\textbf{Model and conventions.} For a box absorber of strength $\eta$ the Hamiltonian is $H-\mathrm{i}\eta W$, with $H$ and $W$ real symmetric and $\eta\ge 0$. The bracket $(\phi|\chi)=\int\phi\chi$ has no complex conjugation, and $(\psi|\psi)\neq0$ is assumed. A resonance has $E_0=E_r-\mathrm{i}\Gamma/2$.

A $^2\Pi_g$ resonance has $|m|=1$ and even $l$, so its lowest partial wave is $l=2$. The model keeps this wave alone. Outside a sphere of radius $a$ the electron is free and $W=1$; inside, $W=0$ and there is one discrete level. Lengths are measured in $a$ and energies in $E_a$:
\begin{equation}
E_a=\frac{\hbar^2}{2m_ea^2},\quad \varepsilon=\frac{E}{E_a},\quad \lambda=\frac{\eta}{E_a},\quad \rho=\frac{R}{a}.
\end{equation}
Here $R$ is the radius at which all basis functions vanish. With level parameter $\varepsilon_b$ and coupling $g>0$, the outer function $u(x)$ obeys
\begin{equation}
-u''+\frac{6}{x^2}u-\mathrm{i}\lambda u=\varepsilon u,\qquad \frac{u'(1)}{u(1)}=-2+\frac{\varepsilon_b-\varepsilon}{g}.
\end{equation}
The inner level contributes $u(1)^2/g$ to the norm.

\textbf{(a) Dimensional analysis.} Four dimensionless parameters remain, so
\begin{equation}
E=E_a\,f(\varepsilon_b,g,\lambda,\rho).
\end{equation}
If $a$ and $R$ are multiplied by $b$ at fixed $\varepsilon_b,g,\lambda$, then $E_r$, $\Gamma$ and $\eta$ are multiplied by $b^{-2}$.

\textbf{(b) Riss--Meyer correction.} Differentiate $(H-\mathrm{i}\eta W)\psi=E\psi$ and project on $\psi$. The terms in $d\psi/d\eta$ cancel by symmetry, and
\begin{equation}
\frac{dE}{d\eta}=-\mathrm{i}\,\frac{(\psi|W|\psi)}{(\psi|\psi)}.
\end{equation}
For $E=E_0+a_1\eta+a_2\eta^2+\dots$ the corrected energy is
\begin{equation}
U=E-\eta\frac{dE}{d\eta}=E_0-a_2\eta^2+O(\eta^3).
\end{equation}
The uncorrected optimum is a local minimum of $|\eta\,dE/d\eta|$ at $\eta>0$. The corrected one is a local minimum of $|\eta\,dU/d\eta|=|\eta^2\,d^2E/d\eta^2|$. In a finite basis with a nondegenerate eigenvalue at $\eta=0$ both quantities vanish at $\eta=0$, so that point is excluded.

\textbf{(c) Small $\lambda$, infinite $\rho$.} Put $s=\kappa^2=\varepsilon+\mathrm{i}\lambda$. The outgoing solution is $u=\mathrm{e}^{\mathrm{i}\kappa x}[1+3\mathrm{i}/(\kappa x)-3/(\kappa x)^2]$, and matching gives
\begin{equation}
\varepsilon+gB=\varepsilon_b,\qquad B=\frac{\kappa^2(1-\mathrm{i}\kappa)}{3-3\mathrm{i}\kappa-\kappa^2}.
\end{equation}
The radial equation implies a Riccati equation for $B$. With subscripts for derivatives in $s$,
\begin{equation}
B_s=\frac{5B-B^2-s}{2s},\qquad B_{ss}=\frac{(3-2B)B_s-1}{2s}.
\end{equation}
Differentiating the radial equation in $s$ gives $\int_1^\infty u^2dx=u(1)^2B_s$. For $\mathrm{Im}\,\kappa<0$ the integral runs along a rotated ray on which $u$ decays. The outer share of the norm is therefore $p=gB_s/(1+gB_s)$. Implicit differentiation of the matching condition gives, at $\lambda=0$ and in scaled units,
\begin{equation}
a_1=-\mathrm{i}p,\qquad a_2=\frac{gB_{ss}}{2(1+gB_s)^3}.
\end{equation}
The first coefficient agrees with part (b).

\textbf{(d) Level parameters and large $\lambda$.} For real $\kappa$,
\begin{equation}
B=\frac{\kappa^2(3+2\kappa^2)+\mathrm{i}\kappa^5}{9+3\kappa^2+\kappa^4}.
\end{equation}

\emph{Weak coupling,} $g\to0$ at $\lambda=0$ and fixed $\varepsilon_b>0$: to first order $\varepsilon_0=\varepsilon_b-gB(\sqrt{\varepsilon_b})$, hence
\begin{equation}
\frac{\Gamma}{E_a}=\frac{2g\,\varepsilon_b^{5/2}}{9+3\varepsilon_b+\varepsilon_b^2}.
\end{equation}
Its low- and high-energy forms, $2g\varepsilon_b^{5/2}/9$ and $2g\varepsilon_b^{1/2}$, cross at $\varepsilon_b=3$.

\emph{Threshold,} $\varepsilon_b\to0^+$ at fixed $g$: $B\simeq s/3$ in the real part, and the first imaginary term is $\mathrm{i}\kappa^5/9$. Thus
\begin{equation}
E_r\simeq\frac{3\varepsilon_b}{3+g}E_a,\qquad \frac{\Gamma}{E_a}\simeq\frac{2g}{9+3g}\left(\frac{E_r}{E_a}\right)^{5/2},\qquad p\to\frac{g}{3+g}.
\end{equation}
The share $p$ tends to $g/3$ for small $g$ and to 1 for large $g$, with the crossover at $g=3$.

\emph{Large} $|\varepsilon_b+\mathrm{i}\lambda|$ at fixed $g$: $B=\mathrm{i}\kappa+2+O(1/\kappa)$, so
\begin{equation}
\varepsilon\simeq\varepsilon_b-2g-\frac{g^2}{2}-\mathrm{i}g\sqrt{\varepsilon_b+\mathrm{i}\lambda}.
\end{equation}
For $\lambda\to\infty$ the growing term is proportional to $\lambda^{1/2}$, and $U$ halves it instead of removing it. The moduli $|p|\lambda$ and $g\lambda^{1/2}$ cross at
\begin{equation}
\lambda_\times=(g/|p|)^2.
\end{equation}

\textbf{(e) Finite basis radius.} Let $d=\rho-1$.

\emph{Small} $d$, other parameters fixed: $u\propto\rho-x$ gives $\varepsilon\simeq g/d$ and $d\varepsilon/d\lambda\simeq-\mathrm{i}gd/3$. The absorber then has little norm to act on.

\emph{Large} $d$: the wall adds a reflected wave. To first order in its amplitude, and for $|\kappa|\rho\gg1$,
\begin{equation}
\delta\varepsilon=-\frac{2\mathrm{i}\kappa g\,\mathrm{e}^{2\mathrm{i}\kappa d}}{(1+gB_s)\chi^2},\qquad \chi=1+\frac{3\mathrm{i}}{\kappa}-\frac{3}{\kappa^2}.
\end{equation}
It decays with $d$ if $\mathrm{Im}\,\kappa>0$. The crossover $\lambda_c$ has real $\kappa$, where $\mathrm{Im}\,\varepsilon=-\lambda_c$ and
\begin{equation}
\kappa^2+g\,\mathrm{Re}\,B=\varepsilon_b,\qquad \lambda_c=g\,\mathrm{Im}\,B.
\end{equation}
Now linearise $\kappa\simeq\kappa_0+\mathrm{i}(1-p)\lambda/(2\kappa_0)$, where $\kappa_0$ is the value at $\lambda=0$, and hold the prefactor and the phase fixed. The basis error becomes an envelope $C\mathrm{e}^{-\lambda/\lambda_R}$ with
\begin{equation}
\frac1{\lambda_R}=d\,\mathrm{Re}\frac{1-p}{\kappa_0},\qquad C=\left|\frac{2\kappa_0g}{(1+gB_s)\chi^2}\right|\mathrm{e}^{2d|\mathrm{Im}\,\kappa_0|}.
\end{equation}

\textbf{(f) Optimum strength.} Keep the leading series error and this envelope. The sums of moduli for $E$ and for $U$ are
\begin{equation}
S_1=|a_1|\lambda+C\mathrm{e}^{-\lambda/\lambda_R},\qquad S_2=|a_2|\lambda^2+C\left(1+\frac{\lambda}{\lambda_R}\right)\mathrm{e}^{-\lambda/\lambda_R}.
\end{equation}
When the logarithms are positive, their minima at $\lambda>0$ lie at
\begin{equation}
\lambda_1=\lambda_R\ln\frac{C}{|a_1|\lambda_R},\qquad \lambda_2=\lambda_R\ln\frac{C}{2|a_2|\lambda_R^2}.
\end{equation}
At $\lambda_1$ the two contributions to $d\varepsilon/d\lambda$ have equal modulus; at $\lambda_2$ those to $d^2\varepsilon/d\lambda^2$ do. With opposite phases they cancel, and the criteria of part (b) select the same points.

As $d\to\infty$, $\lambda_R\propto1/d$ while $\ln C$ grows as $2d|\mathrm{Im}\,\kappa_0|$. Both optima therefore tend to
\begin{equation}
\lambda_\infty=\frac{2|\mathrm{Im}\,\kappa_0|}{\mathrm{Re}[(1-p)/\kappa_0]}.
\end{equation}
The error sums tend to $|a_1|\lambda_\infty$ and $|a_2|\lambda_\infty^2$. Within this envelope model a larger basis leaves the linear error in place, whereas the correction removes it.

\textbf{(g) Numbers for the $^2\Pi_g$ model.} The assumed parameters are $E_r=$ 2.5 eV, $\Gamma=$ 0.4 eV, $a=$ 1.2 \AA{} and $R=$ 48 \AA. All results below belong to this model. The scale is $E_a=$ 2.65 eV. The imaginary and real parts of the matching condition fix $g=$ 1.99 and $\varepsilon_bE_a=$ 4.47 eV. The coefficients are $|a_1|=$ 0.472 and, in physical units, $|a_2|=$ 0.0107 eV$^{-1}$.

\begin{center}
\begin{tabular}{ll}
Quantity & Value (eV)\\ \hline
Decay crossover $\lambda_cE_a$ & 0.370\\
Large-basis limit $\lambda_\infty E_a$ & 0.370\\
Uncorrected optimum $\lambda_1E_a$ & 0.614\\
Corrected optimum $\lambda_2E_a$ & 1.25\\
Small/large-strength crossover $\lambda_\times E_a$ & 47.0\\
Error sum $S_1E_a$ at $\lambda_1$ & 0.347\\
Error sum $S_2E_a$ at $\lambda_2$ & 0.0203
\end{tabular}
\end{center}

The matching condition at $\lambda_c$ with infinite $\rho$ tests the correction without truncating the series. There $|E-E_0|=$ 0.173 eV and $|U-E_0|=$ 1.43 meV, so the correction reduces the error by more than a factor of ten.

The corrected error sum $S_2E_a$ has a much lower minimum than the uncorrected $S_1E_a$ and reaches it at a larger absorber strength, although below about $\lambda_1E_a$ it is the larger of the two. Both sums of the envelope model are plotted against $\eta=\lambda E_a$ for fixed $E_r=$ 2.5 eV, $\Gamma=$ 0.4 eV, $a=$ 1.2 \AA{} and $R=$ 48 \AA, with vertical lines at the optima $\lambda_1E_a$ and $\lambda_2E_a$.

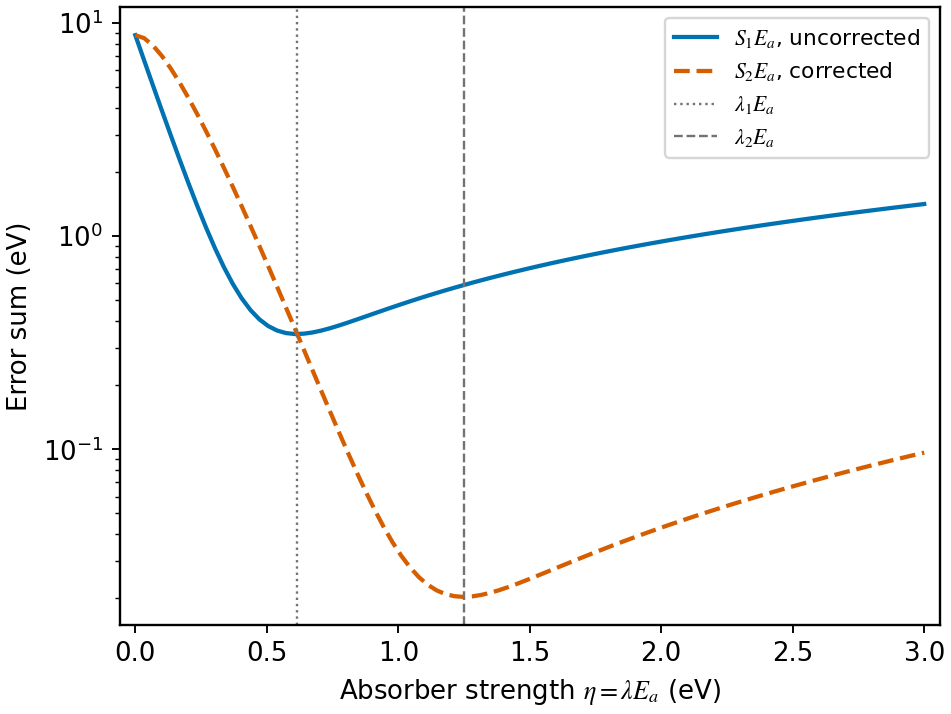

